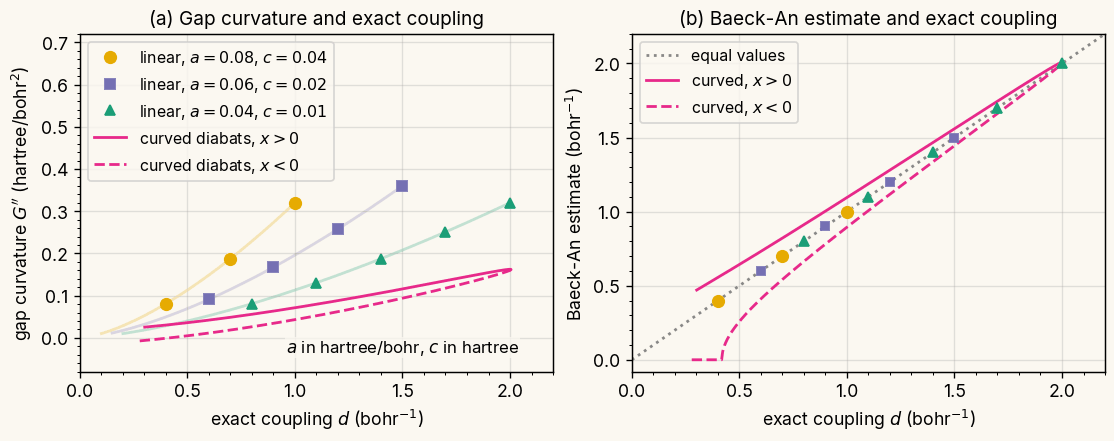

Hi Nilufar,

On whether to pick the geometries for explicit coupling calculations by the gap curvature $G''$ alone: no. Pick them by $\tfrac12\sqrt{G''/G}$, the Baeck-An estimate, which still needs only energies. And don't skip a geometry beside a gap minimum just because the estimate is zero there.

Panel (a) settles the first part. Each curve is a two-state model crossing with constant diabatic coupling $c$, and its right-hand end is the crossing point, where the gap is smallest. Rank the four crossings by the height of that end, then by how far right it lies. The two orders disagree. A cut at $G''=0.2$ hartree/bohr² would even discard the magenta crossing entirely, although its coupling peaks as high as that of any other crossing drawn.

What's missing is the gap. Compare the top yellow circle with the top teal triangle: same curvature, different $d$. Their minimum gaps are $2c=0.08$ and $0.02$ hartree, a factor of four, and the square root of that factor is the ratio of couplings you read off the axis. The coupling measures how fast the adiabatic states rotate into each other along $x$. When the diabatic energies are straight lines, that rotation alone bends the gap, and $G''/(4G)=d^2$ holds all along the curve, not only at the minimum. That is why every marker in panel (b) sits on the dotted line.

The magenta crossing shows the price of curved diabats. Their bending adds its own term:

$$\frac{G''}{4G}=d^2+\text{bending term}$$

For this crossing the term is positive at $x>0$ and negative at $x<0$, so the estimate splits into two branches. At $d=1.0$ bohr⁻¹ they lie about 10% above and below the true value, which is good enough for choosing geometries.

Now follow the dashed branch down to where it reaches zero, and read $d$ there. The states are still rotating at that rate, but $d^2$ has dropped so far from its peak that the negative bending term cancels it exactly. Square your reading and you have the size of that term in bohr⁻². The dashed curve in panel (a) passes through $G''=0$ at the same $d$. Farther out the curvature is negative and the formula simply returns zero. So a zero on the flank of a crossing can mean "cancelled" rather than "uncoupled".

One caution for our molecule: a third state nearby, or a diabatic coupling that varies with geometry, can shift the estimate even at the gap minimum. I'd therefore compute the explicit coupling at one minimum first and compare it with the estimate before we run the whole set.

Best,
Tomasz